\section*{What is the smallest slurry flow that can supply the oxidant in ruthenium CMP?}

\subsection*{Question}

I polish a blanket ruthenium film with a slurry whose oxidant is periodate. The ruthenium ends up as Ru(IV), and the periodate is reduced to iodate. The wafer is 300 mm across, the metal recedes at 1 nm/s averaged over the wafer, the fresh slurry contains 20 mol/m$^3$ of periodate, and I feed 4 cm$^3$/s of it.

I would like to feed less. Counting atoms should give a lower bound on the flow, but I am unsure about three things. How does the bound follow from the removal rate, with every factor accounted for? What has to happen on the pad for the flow to equal the bound? And if I turn the flow down to the bound, do I keep my removal rate?

\subsection*{Answer}

Write $\rho_f$ for the mass density of the film, $M$ for its molar mass, $A$ for the polished area, $RR$ for the mean removal rate, $c_{ox}$ for the molar concentration of oxidant in the fresh slurry and $\nu$ for the moles of oxidant used per mole of metal removed. In steady operation the volume flow $Q$ of fresh slurry obeys
\begin{equation}
Q \ \ge\ Q_{\min} = \frac{\nu\,\rho_f\,A\,RR}{M\,c_{ox}} .
\label{eq:floor}
\end{equation}
Equality requires that every periodate ion you feed is spent on the film. As for your last question, the bound belongs to a given removal rate and does not promise that the rate survives a cut in flow. For a stirred pool of slurry with a rate proportional to the oxidant concentration, I show below that it does not survive.

\subsubsection*{Premises and conventions}

Take as control volume the slurry on the pad, in its pores and under the wafer, together with the exposed face of the film. The premises are these.

\begin{enumerate}
\item The film is ruthenium of uniform density $\rho_f$. Its local metal thickness is $h(x,y,t)$, and the local removal rate $r=-\partial h/\partial t$ is counted positive when metal is lost.
\item Each ruthenium atom that leaves the metal is oxidised to Ru(IV) inside the control volume. All the electrons it gives up are taken by periodate, which stops at iodate.
\item Periodate enters with the fresh slurry and in no other way. It may leave by reacting with the film, by side reactions, or by flowing off the pad.
\item The operation is steady: the amount of periodate in the control volume does not change with time. I drop this premise in a later step.
\end{enumerate}

Because $h$ is the thickness of metal, an oxide skin on the film does not upset the count. An atom is counted when it passes from metal to oxide, which is when it uses up oxidant. If the skin keeps a constant thickness, ruthenium leaves the wafer at the same rate as it leaves the metal.

\subsubsection*{Step 1: the stoichiometric factor}

Ruthenium goes from oxidation number 0 to $+4$ and gives up four electrons. With the oxide $\mathrm{RuO_2}$ as product, the half reaction is
\begin{equation}
\mathrm{Ru + 2\,H_2O \rightarrow RuO_2 + 4\,H^+ + 4\,e^-} .
\label{eq:ox}
\end{equation}
In $\mathrm{IO_4^-}$ the four oxygens count $-8$ and the ion has charge $-1$, so iodine has oxidation number $+7$. In $\mathrm{IO_3^-}$ the same count gives $+5$. Each periodate therefore takes up two electrons:
\begin{equation}
\mathrm{IO_4^- + 2\,H^+ + 2\,e^- \rightarrow IO_3^- + H_2O} .
\label{eq:red}
\end{equation}
Electrons do not accumulate, so (\ref{eq:red}) must run twice for each run of (\ref{eq:ox}). In the sum, the electrons, the protons and the water cancel:
\begin{equation}
\mathrm{Ru + 2\,IO_4^- \rightarrow RuO_2 + 2\,IO_3^-} .
\label{eq:sum}
\end{equation}
Each side has one ruthenium, two iodines, eight oxygens and charge $-2$. Hence
\begin{equation}
\nu = \frac{4}{2} = 2 .
\label{eq:nu}
\end{equation}

Adding water or protons to any of the species changes none of the oxidation numbers, so a hydrated oxide or a protonated periodate gives the same $\nu$. What does matter is the number of electrons. If premise 2 is relaxed so that the removed atoms give up $\bar z$ electrons on average, the same balance gives $\nu=\bar z/2$. Metal torn off and carried away unoxidised contributes zero to $\bar z$ and lowers the demand. Ruthenium oxidised beyond Ru(IV) raises it.

\subsubsection*{Step 2: from removal rate to moles per second}

During a time $dt$ the film loses the volume $r\,dt\,dA$ from the area element $dA$. Multiplying by $\rho_f$ gives the mass lost, and dividing by $M$ gives the amount. Summed over the wafer, the amount of ruthenium removed per unit time is
\begin{equation}
\dot n = \frac{\rho_f}{M}\int_A r\,dA = \frac{\rho_f\,A\,RR}{M},
\qquad RR \equiv \frac{1}{A}\int_A r\,dA .
\label{eq:ndot}
\end{equation}
The rate in the bound is thus the area mean, whatever the shape of the removal profile.

A reading at the wafer centre can differ from this mean. Suppose the profile on a wafer of radius $R_w$ is $r(s)=r_0(1+b\,s^2/R_w^2)$, where $s$ is the distance from the centre. Then
\begin{equation}
\int_0^{R_w} r(s)\,2\pi s\,ds
= 2\pi r_0\left(\frac{R_w^2}{2}+\frac{b R_w^2}{4}\right)
= \pi R_w^2\, r_0\left(1+\frac{b}{2}\right),
\label{eq:profile}
\end{equation}
so $RR=r_0(1+b/2)$. For an edge-fast wafer, $b>0$, putting the centre rate $r_0$ into (\ref{eq:floor}) would make the bound too low.

On a patterned wafer $r$ vanishes wherever no ruthenium is exposed. The integral in (\ref{eq:ndot}) then runs over the exposed area alone. One may take $A$ as that area and $RR$ as the mean over it, or take both over the full wafer. The product $A\,RR$ is the same.

\subsubsection*{Step 3: the oxidant balance}

Let $N$ be the amount of periodate in the control volume. Fresh slurry brings in $Q\,c_{ox}$ per unit time. The film uses $\nu\dot n$. Let $S\ge 0$ be the net rate of loss to side reactions, and $J\ge 0$ the rate at which unreacted periodate flows off the pad. Conservation of periodate then reads
\begin{equation}
\frac{dN}{dt} = Q\,c_{ox} - \nu\,\dot n - S - J .
\label{eq:balance}
\end{equation}
Slurry that runs off the pad without ever passing under the wafer is included, because its periodate is part of $J$.

In steady operation $dN/dt=0$. Inserting (\ref{eq:ndot}) and dividing by $c_{ox}$ gives
\begin{equation}
Q = \frac{\nu\,\rho_f\,A\,RR}{M\,c_{ox}} + \frac{S+J}{c_{ox}} .
\label{eq:steady}
\end{equation}
The last term is not negative, and dropping it yields (\ref{eq:floor}).

\subsubsection*{Step 4: when equality holds}

Equation (\ref{eq:steady}) also settles the case of equality. The excess of the flow over the bound is $(S+J)/c_{ox}$. Since neither $S$ nor $J$ can be negative, it vanishes if and only if both vanish. No periodate may leave the pad, and none may be lost to side reactions.

``Complete use of the oxidant'' must therefore mean complete use by the film. If side reactions consume all the periodate that the film leaves over, then $J=0$ and the effluent is free of oxidant, yet the flow still lies above the bound by $S/c_{ox}$.

It helps to define the utilisation, the fraction of the fed periodate that is spent on the film:
\begin{equation}
\eta \equiv \frac{\nu\,\dot n}{Q\,c_{ox}} = \frac{Q_{\min}}{Q},
\qquad 0 \le \eta \le 1 .
\label{eq:eta}
\end{equation}
A measured removal rate and a known feed give $\eta$ directly, without an analysis of the effluent. A value above 1 would contradict the premises: the operation was not steady, another oxidant took part, or $\nu$ was set too high.

The bound also inherits the removal law. If Preston's law $RR=k_P\,P\,V$ holds, with pressure $P$, relative speed $V$ and a constant coefficient $k_P$, then
\begin{equation}
Q_{\min} = \frac{\nu\,\rho_f\,A\,k_P\,P\,V}{M\,c_{ox}} .
\label{eq:preston}
\end{equation}
Doubling the pressure or the speed doubles the least flow, and doubling the oxidant concentration at the same removal rate halves it.

\subsubsection*{Step 5: a single run, without the steady state}

A pad that starts wet with fresh slurry holds a stock of periodate, and a short run can live partly on that stock. To see by how much, keep $c_{ox}$ constant and integrate (\ref{eq:balance}) over a run of duration $T$. With bars for time averages over the run,
\begin{equation}
\bar Q\,c_{ox}\,T = \frac{\nu\,\rho_f\,A\,\overline{RR}\,T}{M}
+ \int_0^T (S+J)\,dt + N(T) - N(0) .
\label{eq:run}
\end{equation}
The integral and $N(T)$ are not negative, so
\begin{equation}
\bar Q \ \ge\ \frac{\nu\,\rho_f\,A\,\overline{RR}}{M\,c_{ox}} - \frac{N(0)}{c_{ox}\,T} .
\label{eq:runfloor}
\end{equation}
If the initial stock is a volume $V_p$ of slurry at feed strength, then $N(0)=c_{ox}V_p$ and the allowance is $V_p/T$. It shrinks in inverse proportion to the length of the run. If the right-hand side is negative, the stock exceeds the whole demand, and the balance sets no positive lower limit on the flow.

The allowance is a loan. If the stock at the end of the averaging period is at least as large as at the start, then $N(T)-N(0)\ge 0$ in (\ref{eq:run}), and the full bound (\ref{eq:floor}) returns for the averages.

\subsubsection*{Step 6: why turning the flow down to the bound costs removal rate}

The mass balance says how much periodate a given rate needs. It does not say which rate you get at a given flow, and for that a rate law is required. Take the following model.

\begin{itemize}
\item The slurry on the pad is a well-stirred pool of constant volume with periodate concentration $c$. It flows off at the volume rate $Q$ and at that same concentration, so $J=Qc$.
\item There are no side reactions, $S=0$.
\item At fixed pressure and speed the removal rate is $RR=\kappa c$ with a constant $\kappa>0$.
\end{itemize}

The film then uses periodate at the rate $\nu\rho_fA\kappa c/M = Gc$, where
\begin{equation}
G \equiv \frac{\nu\,\rho_f\,A\,\kappa}{M}
\label{eq:G}
\end{equation}
has the dimension of a volume flow. The steady balance $Qc_{ox}=Gc+Qc$ gives
\begin{equation}
c = \frac{Q}{Q+G}\,c_{ox},
\qquad
RR = RR_\infty\,\frac{Q}{Q+G},
\qquad
RR_\infty \equiv \kappa\,c_{ox} .
\label{eq:pool}
\end{equation}
Here $RR_\infty$ is the limit of the rate at large flow. The utilisation is
\begin{equation}
\eta = \frac{Gc}{Qc_{ox}} = \frac{G}{Q+G} = 1-\frac{RR}{RR_\infty} .
\label{eq:etapool}
\end{equation}
For every positive flow $\eta<1$, so this pool never reaches equality in (\ref{eq:floor}). The utilisation tends to 1 as $Q\to 0$, and there the removal rate tends to zero. The reason is visible in the premises: a finite rate needs a finite concentration in the pool, and the outflow carries that concentration away. Since $Q=Q_{\min}/\eta$, the flow needed for a wanted rate below $RR_\infty$ is
\begin{equation}
Q = \frac{Q_{\min}}{1-RR/RR_\infty} .
\label{eq:need}
\end{equation}

Now do what you propose. Start at flow $Q_1$, rate $RR_1$ and utilisation $\eta_1$, and reduce the flow to the bound that belongs to $RR_1$, namely $Q_2=\eta_1Q_1$. From (\ref{eq:etapool}), $G=\eta_1Q_1/(1-\eta_1)$. The new rate follows from (\ref{eq:pool}):
\begin{equation}
\frac{RR_2}{RR_\infty} = \frac{\eta_1Q_1}{\eta_1Q_1+\eta_1Q_1/(1-\eta_1)}
= \frac{1-\eta_1}{2-\eta_1} .
\label{eq:newrate}
\end{equation}
The old rate was $RR_1=(1-\eta_1)RR_\infty$, so
\begin{equation}
RR_2 = \frac{RR_1}{2-\eta_1} .
\label{eq:drop}
\end{equation}
With $0<\eta_1<1$, between half and all of the old rate remains. There is no contradiction with the bound, because the lower rate has a lower bound of its own, and $Q_2$ lies above it.

Chasing that new bound repeats the loss. By (\ref{eq:eta}) and (\ref{eq:drop}), the new utilisation is $\eta_2=1/(2-\eta_1)$, which gives
\begin{equation}
\frac{1}{1-\eta_2} = \frac{2-\eta_1}{1-\eta_1} = \frac{1}{1-\eta_1}+1 .
\label{eq:chase}
\end{equation}
Each reduction adds 1 to this quantity. Since the rate is $(1-\eta)RR_\infty$, after $m$ reductions it is $RR_1/[1+m(1-\eta_1)]$. It tends to zero as $m$ grows.

\subsubsection*{Your numbers}

The density of your film is not among your data, so I use a model film with an assumed density of 12000 kg/m$^3$. The flows below are results for this model film, and the bound scales in proportion to the density. The atomic mass of ruthenium is 101.07 amu, which makes $M=$ 0.10107 kg/mol. The wafer area is 0.0707 m$^2$.

Equation (\ref{eq:ndot}) gives a removal of 8.39 × 10⁻⁶ mol/s of ruthenium. With $\nu=2$ the film needs 1.68 × 10⁻⁵ mol/s of periodate. Dividing by the feed concentration gives the bound:
\begin{equation}
Q_{\min} = 0.839\ \mathrm{cm^3/s} .
\label{eq:number}
\end{equation}

Your feed of 4 cm$^3$/s lies above it, and the utilisation is $\eta=$ 0.210. If there are no side reactions and slurry leaves at the volume rate at which it enters, the effluent still contains 15.8 mol/m$^3$ of periodate.

If, in addition, the stirred-pool model of step 6 applies, (\ref{eq:etapool}) gives a large-flow rate $RR_\infty=$ 1.27 nm/s. Turning the feed down to the value in (\ref{eq:number}) would then lower the removal rate from 1 nm/s to 0.559 nm/s.

The flow that the stirred pool needs pulls away from the bound as the removal rate rises; it meets your present feed at 1 nm/s and the reduced feed at only 0.559 nm/s. Both flows are plotted against the removal rate for the model film on your wafer, with the feed concentration held at 20 mol/m$^3$ and $RR_\infty$ at 1.27 nm/s.

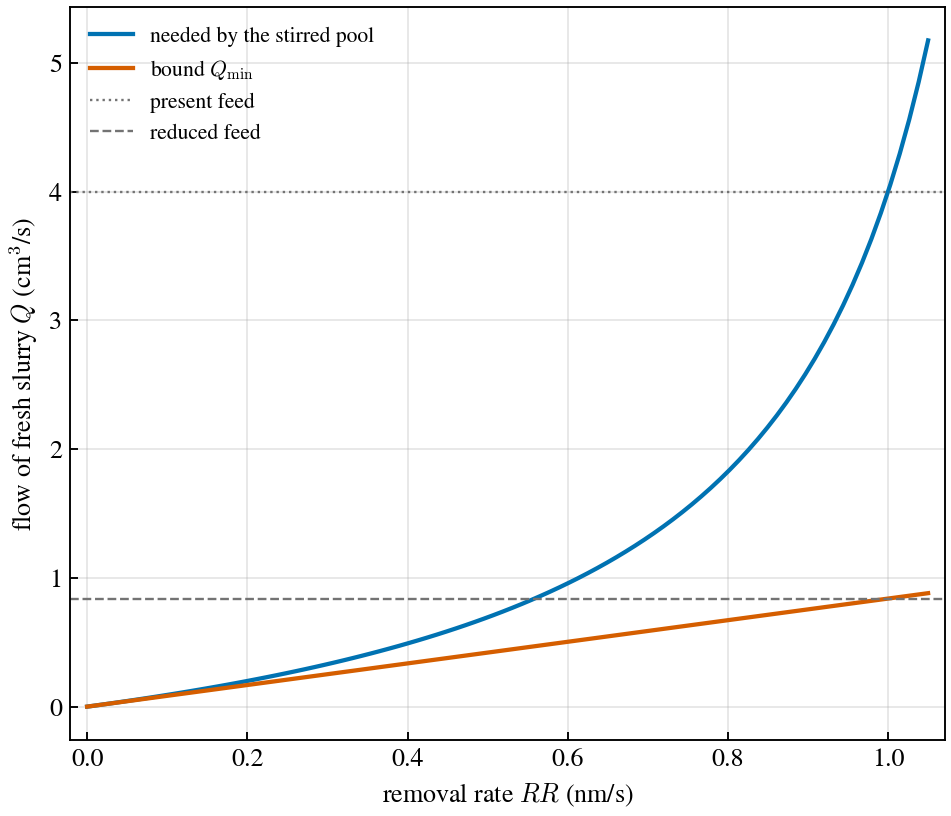

For a single run of 60 s that starts with an assumed 20 cm$^3$ of fresh slurry on the pad, the allowance in (\ref{eq:runfloor}) is 0.333 cm$^3$/s. At an average removal rate of 1 nm/s, the least average feed for that run is 0.506 cm$^3$/s. If each run has to leave the pad as well stocked as it found it, the bound is again 0.839 cm$^3$/s.